At each sharp blue notch in panel (b) the triangle formula does give the exact angle, but only by accident and at a single impact parameter, so I wouldn't choose it on their account. The plot shows the *size* of the error on a logarithmic axis. When the predicted angle passes from too small to too large, or back, the error goes through zero and the curve plunges. Compare the blue dip in (a): it has a rounded floor, so the error shrinks and grows again without changing sign.

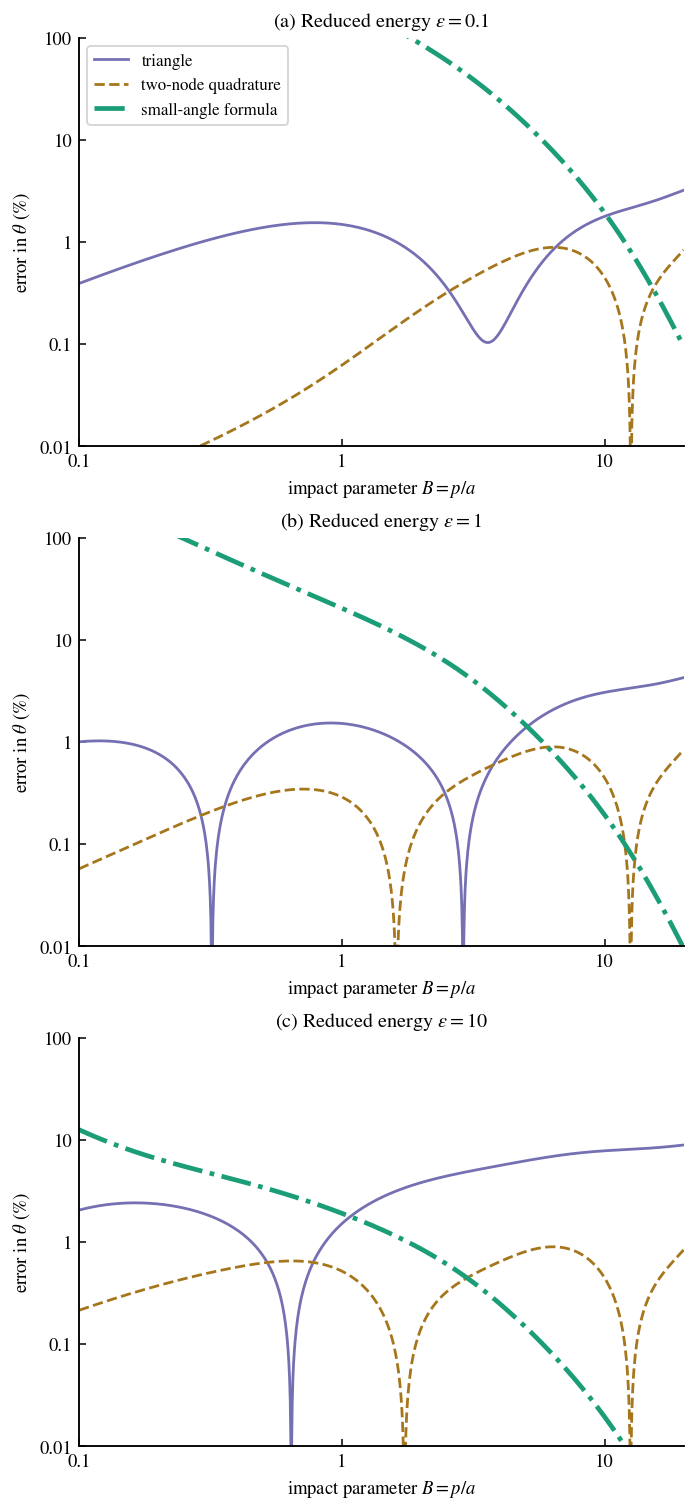

All three methods estimate the deflection $\theta$ in a classical collision of two atoms with a universal screened repulsion. The reference is the accurately integrated scattering angle. Here $p$ is the impact parameter, $a$ the screening length, and $\varepsilon$ the centre-of-mass energy in units of $Z_1Z_2e^2/a$.

- **Two-node quadrature** is the safe default: follow the olive curve through all three panels and it never reaches 1%.
- **The triangle** is the most accurate in limited windows, such as between the two blue–olive crossings in (a). Its steadier advantage is cost. Once the closest approach is known, it needs the potential and its slope only there, while the quadrature needs the potential at two more points.
- **The small-angle formula** wins for distant collisions, except within the olive notches near $B=12.6$, which are sign changes too. It needs no closest approach at all.

Where should you switch to the small-angle formula? Read the teal curve at $B=10$ in each panel: about 2%, 0.2% and 0.02%. Ten times the energy gives a tenth of the error. The formula keeps only the first-order deflection, proportional to $1/\varepsilon$. The leading term it drops goes as $1/\varepsilon^2$, so the *relative* error falls as $1/\varepsilon$.

That is why the olive–teal handover moves inward, from $B\approx15$ in (a) to about 6 in (b). For $\varepsilon=10$, take your switching point from their first crossing in (c).